Dear colleague,

In a plane gap with two like walls, the CF$_2$ density is highest at the walls if and only if each wall emits more CF$_2$ than it would remove from a uniform gas whose density is set by the volume chemistry alone. I derive this criterion below from the particle balances in the gas and at the wall. I then show what it lets you infer from a profile, how it changes when the walls differ, and how it becomes a threshold in ion energy for a CF$_4$ plasma over a biased silicon electrode.

## Premises

The criterion holds under five premises.

1. **Geometry.** The gas fills the gap $-a\le x\le a$ between two plane walls. The radical density $n(x)$ depends neither on time nor on the coordinates along the walls.

2. **Transport.** The radicals, of mass $m$, are a dilute neutral component of a background gas at rest with uniform temperature $T$. Their net flux in the $+x$ direction obeys Fick's law, $\Gamma=-D\,n'$, with a constant $D>0$. A prime means $d/dx$, and every flux is a number per unit area and time.

3. **Volume chemistry.** Radicals are made at a uniform rate $G>0$ per unit volume and removed at the rate $Kn$, with a uniform frequency $K>0$. The source $G$ collects all gas-phase channels that make CF$_2$ from the feed gas and its fragments, and $K$ collects all those that destroy it. Neither depends on $n$, and both keep their values up to the walls.

4. **Walls.** A radical that strikes a wall is lost with a sticking probability $\beta$, where $0<\beta\le1$, whatever its velocity. Otherwise it returns to the gas as CF$_2$. In addition each wall emits a flux $\Phi\ge0$ of new radicals that does not depend on $n$. Both walls have the same $\beta$ and the same $\Phi$.

5. **Velocity distribution.** Throughout the gap, the walls included, the distribution is a Maxwellian plus the correction, linear in the normal velocity, that carries the flux $\Gamma$. The particle balance of a wall is imposed on the total arriving and departing fluxes of this distribution. This is the diffusion closure, and it presumes that $|\Gamma|$ is small compared with $nv$, where $v$ is the mean thermal speed.

By the density at a wall I mean the value of $n(x)$ at $x=\pm a$.

## The one-way fluxes

A sticking probability acts on the flux that arrives at a wall, while Fick's law gives the net flux. The first step is to connect the two.

Let $u$ be the velocity component along $x$, and put $\sigma^2=k_BT/m$, with $k_B$ the Boltzmann constant. The normalised Maxwellian in $u$ and the mean thermal speed are

$$M(u)=\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad v=\sqrt{\frac{8k_BT}{\pi m}}.$$

Over the whole axis, $M$, $uM$ and $u^2M$ integrate to $1$, $0$ and $\sigma^2$. The distribution of premise 5 that has density $n$ and net flux $\Gamma$ is therefore

$$f(u)=\left(n+\frac{\Gamma u}{\sigma^2}\right)M(u).\tag{1}$$

The second term is odd in $u$ and adds nothing to the density, and the first adds nothing to the flux. Over the positive half of the axis the Gaussian integrals are

$$\int_0^\infty uM\,du=\frac{\sigma}{\sqrt{2\pi}}=\frac v4,\qquad \int_0^\infty u^2M\,du=\frac{\sigma^2}{2}.$$

Multiply (1) by $|u|$ and integrate over each half of the axis. The fluxes of radicals moving towards $+x$ and towards $-x$ come out as

$$\Gamma_+=\frac{nv}{4}+\frac{\Gamma}{2},\qquad \Gamma_-=\frac{nv}{4}-\frac{\Gamma}{2}.\tag{2}$$

Their difference is the net flux $\Gamma$.

## The condition at a wall

Let $J$ be the net flux from the gas into a wall, so that $J=\Gamma(a)$ at the right wall and $J=-\Gamma(-a)$ at the left one. With this convention $J>0$ means that the wall is a net sink and $J<0$ that it is a net source. At either wall, (2) gives the arriving and departing fluxes as

$$\Gamma_{\rm in}=\frac{nv}{4}+\frac J2,\qquad \Gamma_{\rm out}=\frac{nv}{4}-\frac J2,$$

where $n$ is the density at that wall. By premise 4 the departing flux consists of the radicals that arrived and did not stick, together with the newly emitted ones:

$$\Gamma_{\rm out}=(1-\beta)\,\Gamma_{\rm in}+\Phi.$$

Subtracting this from $\Gamma_{\rm in}$ gives

$$J=\beta\,\Gamma_{\rm in}-\Phi=\beta\left(\frac{nv}{4}+\frac J2\right)-\Phi.\tag{3}$$

The net flux appears on both sides. Collect it on the left,

$$\left(1-\frac\beta2\right)J=\frac{\beta v}{4}\,n-\Phi,$$

and divide by $1-\beta/2$, which is positive. The wall condition becomes

$$J=h\,n-S,\tag{4}$$

with

$$h=\frac{v\beta}{2(2-\beta)},\qquad S=\frac{2\Phi}{2-\beta}.\tag{5}$$

I call $h$ the wall loss velocity and $S$ the wall source flux. Please keep $S$ distinct from the emitted flux $\Phi$. The same factor $2/(2-\beta)$ turns $\beta v/4$ into $h$ and $\Phi$ into $S$, and it comes from the term $J/2$ in (3). At a given wall density, emission lowers $J$, so fewer of the radicals present are moving towards the wall and fewer stick. The net flux thus falls by more than $\Phi$. The ratio $S/\Phi$ tends to 1 as $\beta\to0$ and equals 2 at $\beta=1$.

## The balance in the gap

In a steady state, the net flux out of a thin layer equals the production in it minus the loss in it, so $\Gamma'=G-Kn$. Inserting Fick's law gives

$$D\,n''-K\,n+G=0.\tag{6}$$

Condition (4), written for each wall with the sign convention for $J$, reads

$$-D\,n'(a)=h\,n(a)-S,\qquad D\,n'(-a)=h\,n(-a)-S.\tag{7}$$

This problem has at most one solution. To see it, let $\delta(x)$ be the difference of two solutions. It satisfies (6) and (7) with $G=0$ and $S=0$. Multiply its differential equation by $\delta$, integrate over the gap, and integrate the first term by parts:

$$\Big[D\,\delta\,\delta'\Big]_{-a}^{a}-D\int_{-a}^{a}\delta'^2\,dx-K\int_{-a}^{a}\delta^2\,dx=0.$$

The wall conditions turn the bracket into $-h\,\delta(a)^2-h\,\delta(-a)^2$. Hence

$$h\left[\delta(a)^2+\delta(-a)^2\right]+D\int_{-a}^{a}\delta'^2\,dx+K\int_{-a}^{a}\delta^2\,dx=0.$$

No term is negative, so each vanishes, and since $K>0$ the last one forces $\delta=0$ throughout the gap.

Replacing $x$ by $-x$ leaves (6) unchanged and exchanges the two conditions (7). The mirror image of a solution is therefore a solution, and by uniqueness it is the same one. The profile is even in $x$, and it suffices to satisfy the condition at $x=a$.

Now define

$$n_b=\frac GK,\qquad \lambda=\sqrt{\frac DK},\qquad w=\frac D\lambda=\sqrt{DK},\qquad \xi=\frac a\lambda.\tag{8}$$

Here $n_b$ is the density at which volume production and volume loss balance, $\lambda$ is the diffusion length, $w$ is the corresponding velocity, and $\xi$ is the half-gap in diffusion lengths. Equation (6) becomes $(n-n_b)''=(n-n_b)/\lambda^2$, whose even solutions are

$$n(x)=n_b+A\cosh\frac x\lambda$$

with a constant $A$. Substitution into the first of conditions (7) gives

$$-wA\sinh\xi=h\,n_b+hA\cosh\xi-S.$$

This is linear in $A$. With the abbreviation

$$\Delta=w\sinh\xi+h\cosh\xi,$$

which is positive, its solution is $A=(S-h\,n_b)/\Delta$. The profile is

$$n(x)=\frac GK+\left(S-\frac{hG}{K}\right)\frac{\cosh(x/\lambda)}{\Delta}.\tag{9}$$

## The criterion

The function $\cosh(x/\lambda)$ has its minimum at the centre and rises strictly with $|x|$. In (9) it is divided by a positive number and multiplied by $S-hG/K$, so the sign of this one factor fixes the direction in which the density changes all the way from the centre to the walls. In particular,

$$n(a)-n(0)=\left(S-\frac{hG}{K}\right)\frac{\cosh\xi-1}{\Delta},\tag{10}$$

and the fraction on the right is positive. There are three cases.

- If $S>hG/K$, the density rises strictly from the centre to each wall and is highest at the walls.
- If $S=hG/K$, the density is uniform and equal to $G/K$.
- If $S<hG/K$, the density falls strictly from the centre to each wall and is highest at the centre.

The cases exclude one another and cover all possibilities, so each implication also holds in reverse. The result is

$$\boxed{\ \text{the density is highest at the walls}\iff S>\frac{hG}{K}\ }\tag{11}$$

To state it for the flux that the wall emits, insert (5) and multiply both sides by $(2-\beta)/2$:

$$\Phi>\Phi_*,\qquad \Phi_*=\frac{\beta v}{4}\,\frac GK.\tag{12}$$

Inequalities (11) and (12) are the same condition. If you compared $\Phi$ itself with $hG/K$, you would overstate the threshold by the factor $2/(2-\beta)$.

You can check the threshold (12) without solving for the profile. A uniform density makes $n''$ vanish, so (6) requires it to be $G/K$. It carries no net flux, so (1) reduces to a Maxwellian, which delivers the flux $n_bv/4$ to each wall. A fraction $\beta$ of this sticks, and the state is steady when emission replaces that loss, that is, when $\Phi=\Phi_*$. Because no net transport takes place in this state, the threshold contains neither $D$ nor $a$. At fixed $G$, $K$, $\beta$, $v$ and $\Phi$, the diffusion coefficient and the gap width change the size of the difference (10) and leave its sign alone.

## Two equivalent statements

The net flux into a wall follows from (9) and Fick's law:

$$J=-D\,n'(a)=-\left(S-\frac{hG}{K}\right)\frac{w\sinh\xi}{\Delta}.\tag{13}$$

Integrating $\Gamma'=G-Kn$ over the gap gives $2J=2a(G-K\bar n)$, where $\bar n$ is the mean density. Thus

$$\bar n=\frac GK-\frac{J}{Ka}.\tag{14}$$

By (13), the profile is wall-peaked if and only if $J<0$, which means that the walls are net sources. By (14), this holds if and only if $\bar n>G/K$, which means that the gas as a whole is a net sink. A centre-peaked profile tells you that the walls take up more than they emit. It is compatible with any emitted flux from zero up to, but not including, $\Phi_*$.

For the second statement, define the density at which a wall is in balance with the gas, so that $J=0$ in (4):

$$n_s=\frac Sh=\frac{4\Phi}{\beta v}.$$

Then (9) can be rearranged as

$$n(x)=\big[1-\theta(x)\big]\,n_b+\theta(x)\,n_s,\qquad \theta(x)=\frac{h\cosh(x/\lambda)}{\Delta}.\tag{15}$$

Since $\cosh(x/\lambda)\le\cosh\xi$ and $w\sinh\xi>0$, the weight obeys $0<\theta<1$ throughout the gap. The density at each point is a weighted mean of the balance density of the volume, $n_b$, and that of the wall, $n_s$, and it is therefore positive. The weight of the wall value grows towards the wall. The criterion says that the profile is wall-peaked when $n_s$ is the larger of the two, or $r>1$, where

$$r=\frac{n_s}{n_b}=\frac{SK}{hG}=\frac{\Phi}{\Phi_*}.\tag{16}$$

## What a relative profile tells you

Suppose that your signal is proportional to $n(x)$, with an unknown constant factor. Write $\theta_0=\theta(0)$ and $\theta_a=\theta(a)$, so that $\theta_a=\theta_0\cosh\xi$. By (15) the ratio of wall density to centre density is

$$C=\frac{n(a)}{n(0)}=\frac{1+(r-1)\,\theta_a}{1+(r-1)\,\theta_0}.\tag{17}$$

Its derivative at fixed weights is

$$\frac{dC}{dr}=\frac{\theta_a-\theta_0}{\big[1+(r-1)\,\theta_0\big]^2}>0.$$

The contrast therefore rises strictly with the emission. It starts from $(1-\theta_a)/(1-\theta_0)$ at $r=0$, passes through 1 at $r=1$, and tends to $\theta_a/\theta_0=\cosh\xi$ as $r\to\infty$. No emitted flux can raise it to $\cosh\xi$. Since $\xi^2=Ka^2/D$, a contrast $C>1$ sets a lower bound on the volume loss frequency:

$$K>\frac{D}{a^2}\,\big(\operatorname{arcosh}C\big)^2.\tag{18}$$

A third point on a non-uniform profile fixes $\xi$ itself. Both $n_b$ and $A$ cancel from a ratio of density differences, and the identity $\cosh\xi-1=2[\cosh^2(\xi/2)-1]$ gives

$$\frac{n(a)-n(0)}{n(a/2)-n(0)}=\frac{\cosh\xi-1}{\cosh(\xi/2)-1}=2\left[\cosh\frac\xi2+1\right]=4\cosh^2\frac\xi4.\tag{19}$$

If you know $D$, $T$ and $\beta$, this value of $\xi$ yields $K$, $w$ and both weights. Solving (17) for $r$ then gives

$$r=1+\frac{C-1}{\theta_a-C\,\theta_0}.\tag{20}$$

The denominator is positive because $C<\cosh\xi$. You can thus find how far the emission lies above or below its threshold without an absolute calibration of the density.

## When the opposite wall differs

For this section I drop the premise that the walls are alike. Wall 1, the electrode of interest, has the coefficients $h_1$ and $S_1$, and wall 2 has $h_2$ and $S_2$, each pair formed from that wall's sticking probability and emitted flux by (5). Let $y=x+a$ be the distance from wall 1. The general solution of (6) is

$$n=n_b+P\cosh\frac y\lambda+Q\sinh\frac y\lambda.$$

The net flux into wall 1 is $J_1=D\,dn/dy$ at $y=0$, which equals $wQ$. Condition (4) at that wall reads

$$wQ=h_1(n_b+P)-S_1.$$

At wall 2, where $y=2a$, the same condition gives

$$P\,(w\sinh2\xi+h_2\cosh2\xi)+Q\,(w\cosh2\xi+h_2\sinh2\xi)=S_2-h_2n_b.$$

Write this as $P=B-RQ$, with

$$B=\frac{S_2-h_2n_b}{w\sinh2\xi+h_2\cosh2\xi},\qquad R=\frac{w\cosh2\xi+h_2\sinh2\xi}{w\sinh2\xi+h_2\cosh2\xi}.\tag{21}$$

Substituting for $P$ in the condition at wall 1 and solving for $Q$ yields

$$J_1=\frac{w\,\big[h_1(n_b+B)-S_1\big]}{w+h_1R}.\tag{22}$$

The denominator is positive because $R>0$. The density rises towards wall 1 at its surface when $J_1<0$, and so it does if and only if

$$S_1>h_1\left(\frac GK+B\right),\qquad\text{or equally}\qquad \Phi_1>\frac{\beta_1v}{4}\left(\frac GK+B\right).\tag{23}$$

The opposite wall acts through $B$. If it lies below its own threshold, $S_2<h_2G/K$, then $B$ is negative and the electrode needs less emission than (12) demands. The form (11) is recovered for wall 1 when $S_2=h_2G/K$, and also in the limit $\xi\to\infty$, where $B$ tends to zero.

## The threshold in ion energy

I return to like walls and add one premise to describe the bias. The electrodes receive an ion flux $\Gamma_i$ with a single energy $E$, and their emission is driven by these ions with the assumed yield law

$$\Phi=\Gamma_i\,Y(E),\qquad Y(E)=Y_1\left(\sqrt{\frac{E}{E_0}}-1\right)\quad\text{for }E>E_0,\tag{24}$$

and $Y=0$ for $E\le E_0$. The constants $Y_1$ and $E_0$ are positive. The bias changes $E$ while $G$, $K$, $D$, $T$, $\beta$ and $\Gamma_i$ stay fixed.

Above $E_0$ the yield rises strictly and without bound, so $\Phi$ crosses $\Phi_*$ once. Setting $\Gamma_iY(E)=\Phi_*$ and solving for $E$ gives the crossing energy

$$E_*=E_0\left(1+\frac{\beta v}{4}\,\frac{G}{K\,Y_1\Gamma_i}\right)^2.\tag{25}$$

The profile is centre-peaked for $E<E_*$, uniform at $E=E_*$, and wall-peaked for $E>E_*$.

## Numerical illustration

Take a CF$_4$ plasma between two equally biased silicon electrodes 4.0 cm apart, with a gas temperature of 400 K and a CF$_2$ mass of 50 amu. The remaining inputs are assumed parameters of a model discharge, so the results below belong to that model and are not measured properties of CF$_2$ or silicon.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 1000 cm$^2$ s$^{-1}$ |
| Volume loss frequency $K$ | 200 s$^{-1}$ |
| Volume source $G$ | 2.0 × 10¹⁵ cm$^{-3}$ s$^{-1}$ |
| Sticking probability $\beta$ | 0.1 |
| Ion flux $\Gamma_i$ | 2.0 × 10¹⁶ cm$^{-2}$ s$^{-1}$ |
| Yield coefficient $Y_1$ | 0.3 |
| Onset energy $E_0$ | 25 eV |

The mean thermal speed is 412 m/s, and (5) gives a wall loss velocity of 10.8 m/s. From (8), the volume balance density $n_b$ is 1.00 × 10¹³ cm$^{-3}$, the diffusion length is 2.24 cm, the velocity $w$ is 4.47 m/s, and $\xi$ is 0.894. The weights in (15) are 0.541 at the centre and 0.772 at the electrodes.

The threshold $hG/K$ for the wall source flux is 1.08 × 10¹⁶ cm$^{-2}$ s$^{-1}$. By (12) it corresponds to an emitted flux $\Phi_*$ of 1.03 × 10¹⁶ cm$^{-2}$ s$^{-1}$, or a yield of 0.514 radicals per ion. Equation (25) places the crossing at an ion energy of 184 eV. Equations (9), (13), (16) and (17) give the following values on either side of it.

| $E$ (eV) | $r$ | $n(0)$ (cm$^{-3}$) | $n(a)$ (cm$^{-3}$) | $C$ | $J$ (cm$^{-2}$ s$^{-1}$) |
|---|---|---|---|---|---|
| up to 25 | 0 | 4.59 × 10¹² | 2.28 × 10¹² | 0.496 | 2.46 × 10¹⁵ |
| 100 | 0.583 | 7.74 × 10¹² | 6.78 × 10¹² | 0.876 | 1.03 × 10¹⁵ |
| 184 | 1 | 1.00 × 10¹³ | 1.00 × 10¹³ | 1 | 0 |
| 400 | 1.75 | 1.41 × 10¹³ | 1.58 × 10¹³ | 1.12 | −1.85 × 10¹⁵ |

The ratio $|J|/[n(a)v]$, which premise 5 presumes small, is largest in the first row, where it is 0.026.

At 100 eV each electrode emits 6.00 × 10¹⁵ radicals cm$^{-2}$ s$^{-1}$, but by (3) it takes up 7.03 × 10¹⁵ cm$^{-2}$ s$^{-1}$. It is a net sink, and the density is highest at the centre. At 400 eV it emits 1.80 × 10¹⁶ cm$^{-2}$ s$^{-1}$ and takes up 1.62 × 10¹⁶ cm$^{-2}$ s$^{-1}$. It is now a net source, and the density at its surface exceeds that at the centre by 12 percent. This contrast lies below the ceiling $\cosh\xi$, which is 1.43. Inserted into (18), it would tell you that $K$ exceeds 60 s$^{-1}$, in agreement with the assumed 200 s$^{-1}$.

How does the density at the electrodes overtake that at the centre as the bias grows? The figure shows $n(a)$ and $n(0)$ from (9) and (24) against the ion energy, from the onset at 25 eV upwards, with all other inputs held at the values above. Both rise with $E$, but $n(a)$ starts lower and rises faster, and the curves cross at $E_*$, 184 eV, where both equal the volume balance density $n_b$ of 1.00 × 10¹³ cm$^{-3}$ and the profile turns from centre-peaked to wall-peaked.

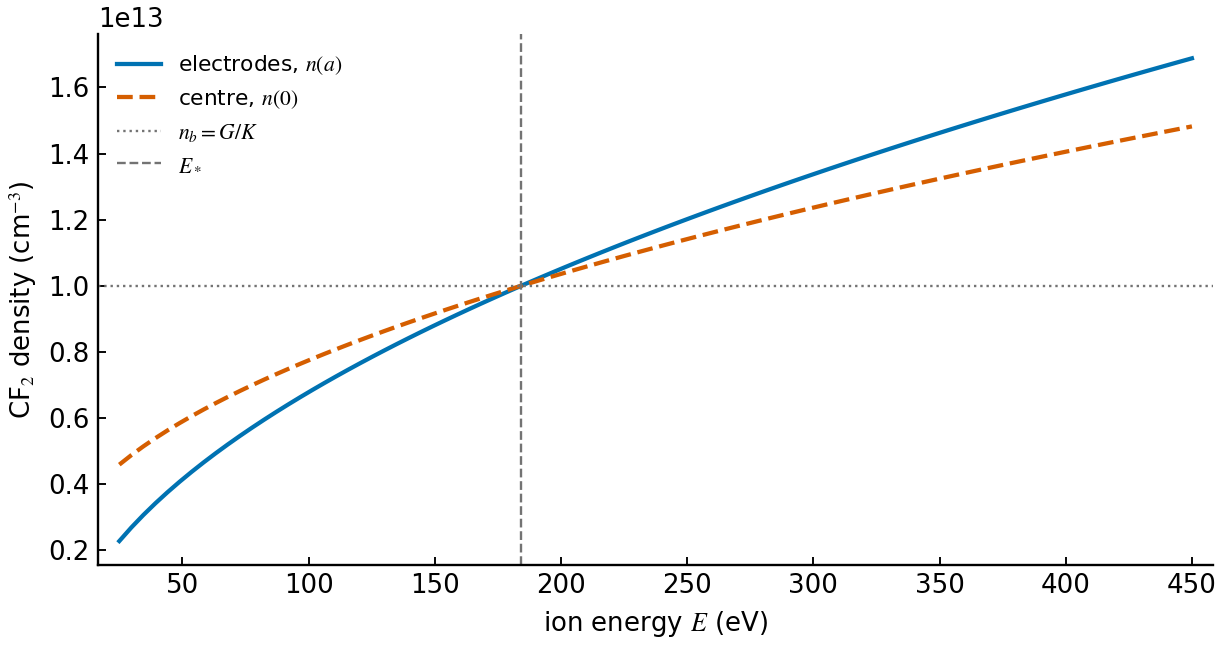

If you bias one electrode and leave the other with the same sticking probability but no emission, (21) gives −0.234 for $B/n_b$. By (23) and (24), the density then rises towards the biased electrode once the ion energy exceeds 134 eV, compared with 184 eV when both electrodes emit.